# Separating electron and hole optical cross-sections by photocapacitance

Light below the band gap can both empty and refill a deep level in a depletion layer. The rate at which the occupancy relaxes gives the sum of the two optical cross-sections, and the plateau it reaches gives their ratio. The junction capacitance supplies both quantities.

## Conventions and premises

- The trap has two charge states. It is neutral when empty and carries $-q$ when filled with an electron, where $q>0$ is the elementary charge. The trap density $N_T$ is uniform, and $f$ is the filled fraction.
- The level lies $\Delta_n$ below the conduction band edge and $\Delta_p=E_g-\Delta_n$ above the valence band edge, where $E_g$ is the band gap.
- The light is monochromatic with $h\nu<E_g$. The photon flux $P$, in photons per area and time inside the semiconductor, is uniform over the depletion layer. It is constant after the light is switched on at $t=0$.
- A filled trap gives its electron to the conduction band at the rate $\sigma_nP$. An empty trap takes an electron from the valence band, and so emits a hole, at the rate $\sigma_pP$.
- The thresholds are sharp: $\sigma_n$ is zero for $h\nu<\Delta_n$ and positive above, and $\sigma_p$ is zero for $h\nu<\Delta_p$ and positive above.
- The junction field sweeps the released carriers away. Thermal emission and carrier capture are set to zero unless stated otherwise.

## Problem 1. Occupancy under light

Find $f(t)$ for a group of traps that starts at $f(0)=f_0$.

**Solution.** Electron emission acts on the filled fraction $f$, and hole emission acts on the empty fraction $1-f$:

$$\frac{df}{dt}=\sigma_pP\,(1-f)-\sigma_nP\,f. \tag{1}$$

Collecting the terms in $f$ gives $df/dt=-\Gamma\,(f-f_\infty)$, with

$$\Gamma=P(\sigma_n+\sigma_p),\qquad f_\infty=\frac{\sigma_p}{\sigma_n+\sigma_p}. \tag{2}$$

The difference $f-f_\infty$ therefore decays exponentially:

$$f(t)=f_\infty+(f_0-f_\infty)\,e^{-\Gamma t}. \tag{3}$$

The two processes move the occupancy in opposite directions, yet their rates add in $\Gamma$. An excess of filled traps both speeds up the emptying and slows down the refilling. Doubling the flux doubles $\Gamma$ and leaves the plateau $f_\infty$ unchanged.

## Problem 2. From rate and plateau to cross-sections

Show that neither $\Gamma$ nor $f_\infty$ fixes the cross-sections by itself, and that the pair does when $P$ is known.

**Solution.** Exchanging $\sigma_n$ and $\sigma_p$ leaves $\Gamma$ unchanged, so the rate cannot tell which process dominates. Multiplying both by a common factor leaves $f_\infty$ unchanged, so the plateau carries no absolute scale.

By Eq. (2), the products $\Gamma f_\infty$ and $\Gamma(1-f_\infty)$ equal $P\sigma_p$ and $P\sigma_n$. Hence

$$\sigma_n=\frac{\Gamma}{P}\,(1-f_\infty),\qquad \sigma_p=\frac{\Gamma}{P}\,f_\infty. \tag{4}$$

An error in $P$ rescales both cross-sections by the same factor and drops out of the ratio $\sigma_p/\sigma_n=f_\infty/(1-f_\infty)$.

## Problem 3. From occupancy to capacitance

Take an abrupt p⁺n junction of area $A$ and permittivity $\varepsilon$ in the depletion approximation. The depletion layer lies on the n side, from $x=0$ to $x=W$. The donors have a uniform density $N_D$ and are fully ionised, and $N_s=N_D-N_T>0$. The total band bending $V$, built-in voltage plus reverse bias, is held fixed.

Divide the layer into three zones with fixed boundaries $x_1<x_2<W$:

- In the inner zone, $0<x<x_1$, the occupancy has a constant value $f_{\rm in}$.
- In the active zone, $x_1<x<x_2$, the occupancy is $f(t)$.
- In the edge zone, $x_2<x<W$, capture of electrons from the neutral side keeps the traps filled.

The capacitance is read with a small test signal that the free electrons follow and the traps do not, so $C=\varepsilon A/W$. Find a function of $C$ that is linear in $f$.

**Solution.** Where the occupancy is $f$, the charge density is

$$\rho=q(N_D-N_Tf)=q\,[N_s+N_T(1-f)].$$

The field vanishes at $x=W$, so by Gauss's law its magnitude at $x$ is $\varepsilon^{-1}\int_x^W\rho\,dx'$. Integrating over $x$ and exchanging the order of integration gives

$$V=\frac{1}{\varepsilon}\int_0^W x\,\rho(x)\,dx.$$

Summing over the three zones,

$$\frac{2\varepsilon V}{q}=N_sW^2+N_T\left[(1-f_{\rm in})\,x_1^2+(1-f)\,(x_2^2-x_1^2)\right]. \tag{5}$$

Let $W_i$ and $C_i$ be the width and capacitance when the active zone is full, $f=1$. Subtracting Eq. (5) for that state removes both $V$ and $f_{\rm in}$:

$$N_s\,(W_i^2-W^2)=N_T\,(1-f)\,(x_2^2-x_1^2).$$

With $W=\varepsilon A/C$, this defines the signal $S$:

$$S\equiv\frac{1}{C_i^2}-\frac{1}{C^2}=K\,(1-f),\qquad K=\frac{N_T\,(x_2^2-x_1^2)}{N_s\,\varepsilon^2A^2}. \tag{6}$$

Emptying traps adds positive space charge, narrows the layer and raises $C$, so $S$ is positive. No expansion in $N_T/N_D$ was needed.

## Problem 4. The transient and its calibration

A run consists of three steps:

1. Illuminate the reverse-biased junction until it is steady.
2. In the dark, lower the bias briefly so that electrons fill all traps beyond $x_1$. Restore the bias and read $C_i$.
3. Switch the same light on at $t=0$ and record $C(t)$.

(a) Find $S(t)$. (b) For a level with $\Delta_n<E_g/2$, obtain both cross-sections without knowing $K$ beforehand. (c) Find the error caused by a calibration that leaves some traps filled.

**Solution.** (a) Step 1 brings the inner zone to $f_\infty$. The filling pulse does not reach that zone, and step 3 leaves it at its steady value. Thus $f_{\rm in}$ is constant, as Problem 3 requires. The active zone starts at $f_0=1$, and Eqs. (3) and (6) give

$$S(t)=S_\infty\left(1-e^{-\Gamma t}\right),\qquad S_\infty=K\,\frac{\sigma_n}{\sigma_n+\sigma_p}. \tag{7}$$

The initial slope is $S_\infty\Gamma=KP\sigma_n$. It contains no $\sigma_p$, because at $t=0$ the active zone has no empty traps. The rate follows from the plateau and a reading at any finite $t>0$:

$$\Gamma=-\frac1t\,\ln\!\left(1-\frac{S(t)}{S_\infty}\right). \tag{8}$$

(b) One transient supplies two numbers, $\Gamma$ and $S_\infty$, for the three unknowns $\sigma_n$, $\sigma_p$ and $K$. A calibration run supplies the third number.

Since $\Delta_n<E_g/2$, there is a window of photon energies $\Delta_n<h\nu_c<\Delta_p$. In it $\sigma_p=0$ and $\sigma_n>0$, so the light empties the active zone and the plateau is $S_c=K$, whatever the flux. We take $x_1$ and $x_2$ to be the same in both runs. Each run uses its own $C_i$, because $f_{\rm in}$ differs between them.

The plateau ratio $r=S_\infty/S_c$ then equals $1-f_\infty$, and Eq. (4) becomes

$$\boxed{\;\sigma_n=\frac{r\,\Gamma}{P},\qquad \sigma_p=\frac{(1-r)\,\Gamma}{P}\;} \tag{9}$$

The trap density, doping, area, permittivity and zone boundaries have all cancelled.

(c) If the calibration light leaves an occupancy $f_c$, its plateau is $K(1-f_c)$. Equation (9) then returns the apparent values

$$\sigma_n'=\frac{\sigma_n}{1-f_c},\qquad \sigma_p'=\sigma_p-f_c\,\sigma_n'. \tag{10}$$

Their sum is still correct, but too much of it is assigned to electron emission.

## Problem 5. Thermal emission and capture

Add constant rates $a$ for emptying and $b$ for filling that do not come from direct optical transitions. With $K$ known, find what Eq. (9) returns. Then bound the part of $a$ and $b$ caused by capture of the carriers that the light releases.

**Solution.** Let $e_n$ and $e_p$ be the thermal emission rates, $c_n$ and $c_p$ the capture coefficients, and $n$ and $p$ the free carrier densities. Hole capture empties a trap and electron capture fills it, so

$$a=e_n+c_p\,p,\qquad b=e_p+c_n\,n.$$

Equation (1) keeps its form, with $\sigma_nP$ replaced by $\sigma_nP+a$ and $\sigma_pP$ replaced by $\sigma_pP+b$. The rate and plateau become

$$\Gamma'=P(\sigma_n+\sigma_p)+a+b,\qquad f_\infty'=\frac{\sigma_pP+b}{\Gamma'}.$$

Equation (9) therefore returns $\sigma_n+a/P$ and $\sigma_p+b/P$. The relative errors are $\delta_n=a/(\sigma_nP)$ and $\delta_p=b/(\sigma_pP)$.

Suppose that all free carriers in the active zone were released by light within the depletion layer. Let them cross it in a quasi-steady flow with a drift speed of at least $v$. The layer is widest at $W=W_i$, so it releases at most $N_T\sigma_nPW_i$ electrons per area and time. Hence $n\le N_T\sigma_nPW_i/v$, and likewise $p\le N_T\sigma_pPW_i/v$.

If neither capture coefficient exceeds $c_{\max}$, inserting these upper limits as constant rates gives

$$\delta_n\le\frac{e_n}{\sigma_nP}+\eta\,\frac{\sigma_p}{\sigma_n},\qquad \delta_p\le\frac{e_p}{\sigma_pP}+\eta\,\frac{\sigma_n}{\sigma_p},\qquad \eta=\frac{c_{\max}N_TW_i}{v}. \tag{11}$$

Raising the flux reduces the thermal terms. It leaves the capture terms unchanged, because the released carrier densities grow in proportion to $P$.

## Problem 6. Gold in a silicon junction at 77 K

Model the gold centre in a silicon p⁺n junction as the two-state acceptor defined above, at an assumed depth $\Delta_n$ = 0.54 eV. For silicon take the compiled band gap of 1.12 eV (Wing 2021) and the compiled static dielectric constant of 11.7 (Ioffe Institute). Both are room-temperature values, which the model assumes to hold at 77 K.

The readings below are constructed for this exercise, so the results describe the model centre and are not measured properties of gold.

A calibration run at 0.56 eV takes the capacitance from 34.520 pF to a plateau of 35.460 pF. A run at 0.80 eV with $P$ = 10¹⁵ cm⁻² s⁻¹ gives:

| Time (s) | $C$ (pF) |
|---|---|
| 0 | 34.500 |
| 2 | 34.592 |
| 5 | 34.676 |
| 10 | 34.742 |
| plateau | 34.780 |

Find both cross-sections at 0.80 eV.

**Solution.** The hole threshold is $\Delta_p$ = 0.58 eV. The calibration energy lies between the two thresholds, so it empties the level. The measuring energy lies above both thresholds and below the gap, so it drives both transitions.

Equation (6) gives the plateaus $S_c$ = 43.9 nF⁻² and $S_\infty$ = 13.5 nF⁻². Their ratio is $r$ = 0.307, so the steady filled fraction is $f_\infty$ = 0.693.

Equations (6) and (8) turn each timed reading into a rate:

| Time (s) | $S$ (nF⁻²) | $S/S_\infty$ | $\Gamma$ (s⁻¹) |
|---|---|---|---|
| 2 | 4.46 | 0.331 | 0.201 |
| 5 | 8.51 | 0.631 | 0.200 |
| 10 | 11.7 | 0.866 | 0.201 |

The three rates lie within 1 percent of their mean, $\Gamma$ = 0.201 s⁻¹, consistent with the single exponential of Eq. (7). The sum of the cross-sections is $\Gamma/P$ = 2.01 × 10⁻¹⁶ cm². Equation (9) divides it into

- $\sigma_n$ = 6.15 × 10⁻¹⁷ cm²,
- $\sigma_p$ = 1.39 × 10⁻¹⁶ cm².

Hole emission has the larger cross-section, although the capacitance rises. The rise follows from starting with full traps, which can then lose but not gain occupancy. Assigning the whole rate to electron emission would overestimate $\sigma_n$ by a factor of 3.26.

Hole emission leaves the initial slope of $S(t)$ unchanged, but makes the signal level off sooner and at only 0.307 of the calibration plateau $S_c$. The figure shows the timed readings at 0.80 eV and $P$ = 10¹⁵ cm⁻² s⁻¹, together with Eq. (7) for the two cross-sections just found. The upper curve keeps the same $\sigma_n$ and $P$ but sets $\sigma_p=0$, so it approaches $S_c$ with the smaller rate constant $\sigma_nP$.

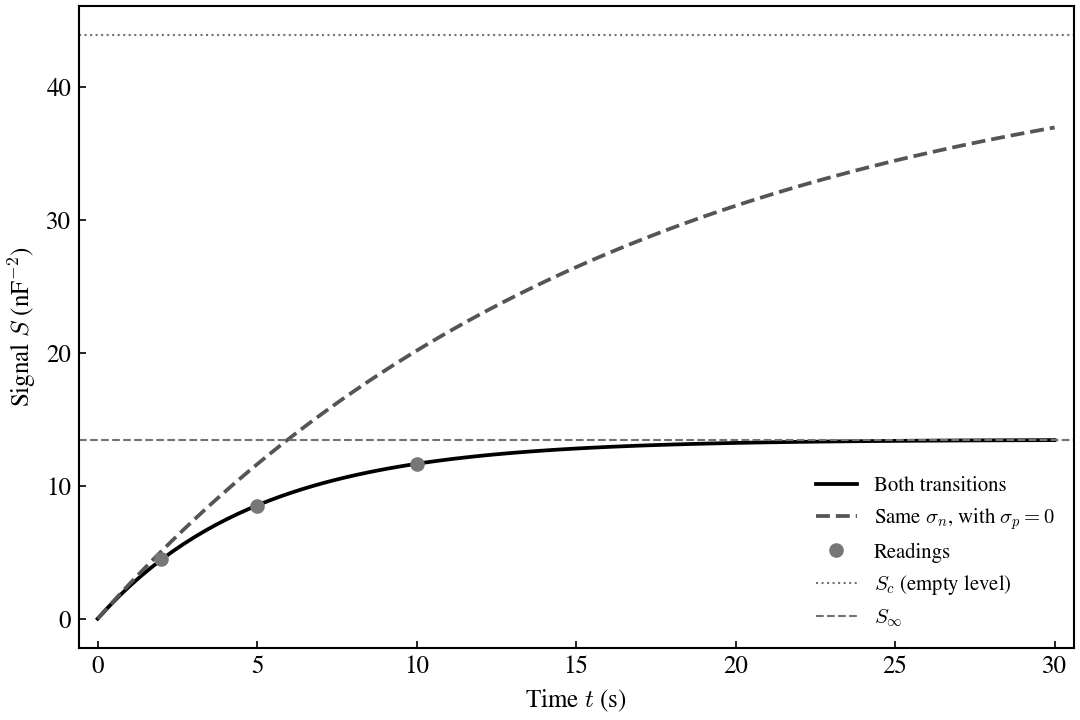

## Problem 7. Testing the premises for the gold model

Assume the following model parameters:

- The junction has $A$ = 1 mm² and $N_s$ = 10¹⁵ cm⁻³.
- The zone boundaries are $x_1$ = 0.4 µm and $x_2$ = 2.2 µm.
- The thermal rates are $e_{n,p}=\nu_0\exp(-\Delta_{n,p}/k_BT)$, with $\nu_0$ = 10¹² s⁻¹.
- Capture and drift are limited by $c_{\max}$ = 10⁻⁸ cm³/s and $v$ = 10⁶ cm/s.

Find the trap density and the error limits of Eq. (11). Then find how the cross-sections change if the calibration left $f_c$ = 0.05.

**Solution.** The initial width is $W_i=\varepsilon A/C_i$ = 3.00 µm, and at the calibration plateau the width is 2.92 µm. Both exceed $x_2$, so the active zone stays inside the depletion layer. Solving Eq. (6) for the trap density with $K=S_c$ gives $N_T$ = 1.01 × 10¹⁴ cm⁻³.

At 77 K, $k_BT$ = 6.64 meV. The thermal rates are $e_n$ = 4.5 × 10⁻²⁴ s⁻¹ and $e_p$ = 1.1 × 10⁻²⁶ s⁻¹. They are negligible beside the optical rates $\sigma_nP$ = 0.0615 s⁻¹ and $\sigma_pP$ = 0.139 s⁻¹.

The capture parameter is $\eta$ = 3.0 × 10⁻⁴. Equation (11) then limits the relative errors to 0.068 percent for $\sigma_n$ and 0.013 percent for $\sigma_p$.

With the incomplete calibration, the values of Problem 6 would be the apparent ones of Eq. (10). The corrected values would be $\sigma_n=(1-f_c)\,\sigma_n'$ = 5.85 × 10⁻¹⁷ cm² and $\sigma_p=\sigma_p'+f_c\,\sigma_n'$ = 1.42 × 10⁻¹⁶ cm². Both shifts exceed the limits from thermal emission and capture.

With a calibration that empties the level, the rate and plateau of the model gold centre at 77 K and 0.80 eV give $\sigma_n$ = 6.15 × 10⁻¹⁷ cm² and $\sigma_p$ = 1.39 × 10⁻¹⁶ cm².